**Student:** A driven system has no conserved energy. What is left to differentiate?

**Lecturer:** The time-averaged quasienergy. Set $\hbar=1$, let all perturbations share one period, and let $\{\cdot\}$ be the mean over it. Write the solution as $\psi=e^{-i\int Q\,dt}\bar\psi$ with $\bar\psi$ periodic and normalised. Then $(H-i\partial_t)\bar\psi=Q\bar\psi$ and $Q=\langle\bar\psi|H-i\partial_t|\bar\psi\rangle$. For periodic, norm-conserving variations, integration by parts gives
$$\delta\{Q\}=\{Q\,\delta\langle\bar\psi|\bar\psi\rangle\}=0,\qquad \frac{d\{Q\}}{d\varepsilon}=\Big\{\Big\langle\frac{\partial V}{\partial\varepsilon}\Big\rangle\Big\}.$$
For $V=\sum_k\varepsilon_k e^{-i\omega_kt}X_k$, the higher derivatives at zero field are the response functions $\langle\langle A;B,\dots\rangle\rangle$. Shifting the time origin multiplies each $\varepsilon_k$ by a phase but leaves $\{Q\}$ unchanged, so a derivative vanishes unless its frequencies sum to zero.

**Student:** That uses a variational state. What if my amplitudes $c$ solve projected equations $e(c)=0$?

**Lecturer:** Differentiate $L=\{Q+\lambda e\}$, stationary in $c$ and $\lambda$. Since $L$ is linear in $\lambda$, truncation errors enter first as $\delta\lambda\,\delta c$ and $\delta c^2$.

- With $c$ and $\lambda$ through order $n$, errors start at order $2n+2$: the $2n+1$ rule.
- With $\lambda$ through $n$ and $c$ through $n+1$, they start at $2n+3$: the multipliers' $2n+2$ rule.

**Student:** Show me a case with scales in it.

**Lecturer:** Take a model symmetric semiconductor quantum well: one electron, two subbands, no damping, gap $\omega_0$, transition dipole $\mu$, and $V=-\hat\mu F\cos\omega t$. Let $\Omega=\mu F$. Scale the state to $|1\rangle+c|2\rangle$; in weak fields this changes $Q$ by the derivative of a periodic function, so $\{Q\}$ survives. Then
$$L=\{-\Omega\cos\omega t\,c+\lambda[(\omega_0-i\partial_t)c-\Omega\cos\omega t\,(1-c^2)]\}.$$
Dimensional analysis leaves $\{Q\}/\omega_0=f(\omega/\omega_0,\Omega/\omega_0)$. A half-period shift reverses $F$, so $f$ is even in $\Omega$.

**Student:** Weak field first. Surely fourth order needs third-order amplitudes?

**Lecturer:** No. Off resonance,
$$c_1=\frac{\Omega}{2}\left[\frac{e^{-i\omega t}}{\omega_0-\omega}+\frac{e^{i\omega t}}{\omega_0+\omega}\right],\quad \lambda_1=c_1^*,\quad c_2=0.$$
The rules then give $\{Q\}_4=\{\lambda_1\Omega\cos\omega t\,c_1^2\}$. With $D=\omega_0^2-\omega^2$,
$$\{Q\}_2=-\frac{\Omega^2\omega_0}{2D},\qquad \{Q\}_4=\frac{\Omega^4\omega_0(3\omega_0^2+\omega^2)}{8D^3}.$$
Writing $F\cos\omega t=\varepsilon_+e^{-i\omega t}+\varepsilon_-e^{i\omega t}$,
$$\langle\langle\mu;\mu\rangle\rangle_\omega=\frac{\partial^2\{Q\}}{\partial\varepsilon_+\partial\varepsilon_-}=-\frac{2\mu^2\omega_0}{D}.$$

**Student:** And the frequency limits?

**Lecturer:** Expand $1/D$:

| Regime | $\{Q\}_2$ |
|---|---|
| $\omega\ll\omega_0$ | $-\frac{\Omega^2}{2\omega_0}(1+\omega^2/\omega_0^2)$ |
| $\omega\gg\omega_0$ | $+\frac{\Omega^2\omega_0}{2\omega^2}(1+\omega_0^2/\omega^2)$ |

The leading magnitudes cross at $\omega=\omega_0$, where $D$ changes sign. The field crossover, $|\{Q\}_4|=|\{Q\}_2|$, lies at
$$\Omega_c=\frac{2|D|}{\sqrt{3\omega_0^2+\omega^2}}.$$
It tends to $2\omega_0/\sqrt3$ at low frequency, $2|\omega_0-\omega|$ near resonance and $2\omega$ at high frequency.

**Student:** And in stronger fields?

**Lecturer:** We resum, regime by regime.

*Near resonance.* Let $\Delta=\omega_0-\omega>0$ and $\Delta,\Omega\ll\omega_0$. Keep $c=Ce^{-i\omega t}$. The amplitude equation becomes $\Omega C^2/2+\Delta C-\Omega/2=0$, and the root that vanishes with $\Omega$ gives
$$\{Q\}=\tfrac12\left(\Delta-\sqrt{\Delta^2+\Omega^2}\right).$$
For $\Omega\gg\Delta$ this is $-\Omega/2+\Delta/2-\Delta^2/(4\Omega)$: linear in field, not quadratic.

*Fast drive, $\omega\gg\omega_0$.* Remove the drive by a rotation through $(2\Omega/\omega)\sin\omega t$ and average the gap term. To first order in $\omega_0$,
$$\{Q\}=\frac{\omega_0}{2}\left[1-J_0(2\Omega/\omega)\right].$$
For $\Omega\gg\omega$ it approaches $\omega_0/2$, with leading correction $-\frac{\omega_0}{2}\sqrt{\omega/(\pi\Omega)}\cos(2\Omega/\omega-\pi/4)$.

*Slow drive, $\omega\to0$ at fixed $\Omega$.* Average the lower instantaneous level:
$$\{Q\}=\tfrac12\left\{\omega_0-\sqrt{\omega_0^2+4\Omega^2\cos^2\omega t}\right\}.$$
For $\Omega\gg\omega_0$ this tends to $-2\Omega/\pi+\omega_0/2$.

**Student:** Numbers, please.

**Lecturer:** Assume a gap of 120 meV and a dipole of $e$ times 2 nm. A field amplitude of 5000 V/cm gives $\Omega=$ 1 meV.

| Photon (meV) | $\{Q\}_2$ (meV) | $\{Q\}_4/\{Q\}_2$ | Crossover field (V/cm) |
|---|---|---|---|
| 80 | −0.00750 | −1.94 × 10⁻⁴ | 3.59 × 10⁵ |
| 119.2 | −0.314 | −0.392 | 7990 |
| 1200 | 4.21 × 10⁻⁵ | −1.82 × 10⁻⁷ | 1.17 × 10⁷ |

**Student:** In the middle row the fourth-order term is smaller than the second. So the series works there.

**Lecturer:** It diverges. The near-resonant square root expands in powers of $(\Omega/\Delta)^2$ and converges for $\Omega\le\Delta$; here $\Omega/\Delta=$ 1.25. The resummed shift is −0.240 meV, against −0.314 meV at second order. Equal terms mark one crossover, $\Omega=2\Delta$; convergence is lost earlier, beyond $\Omega=\Delta$.

Field amplitude $F$ is varied in the plot, with the photon energy fixed at 119.2 meV, the gap at 120 meV and the dipole at $e$ times 2 nm. The second-order shift falls too steeply, while the sum through fourth order turns back and reaches zero at $\Omega_c$, where its two terms cancel. The resummed shift keeps falling and bends from quadratic towards linear.

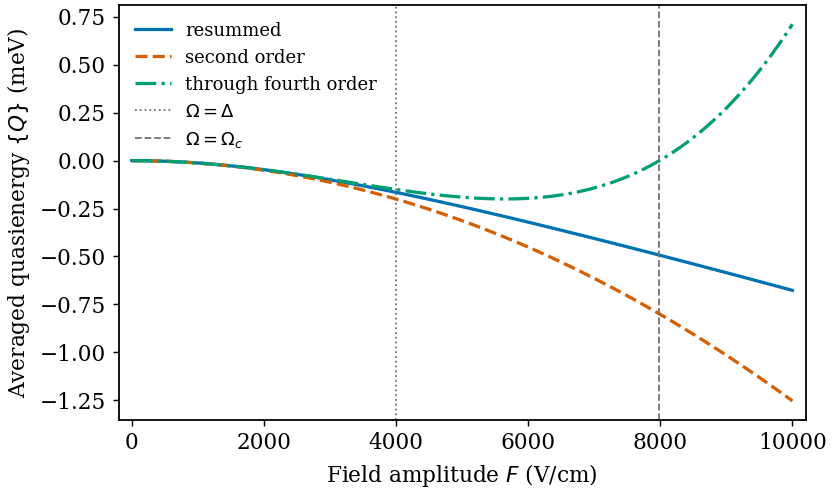

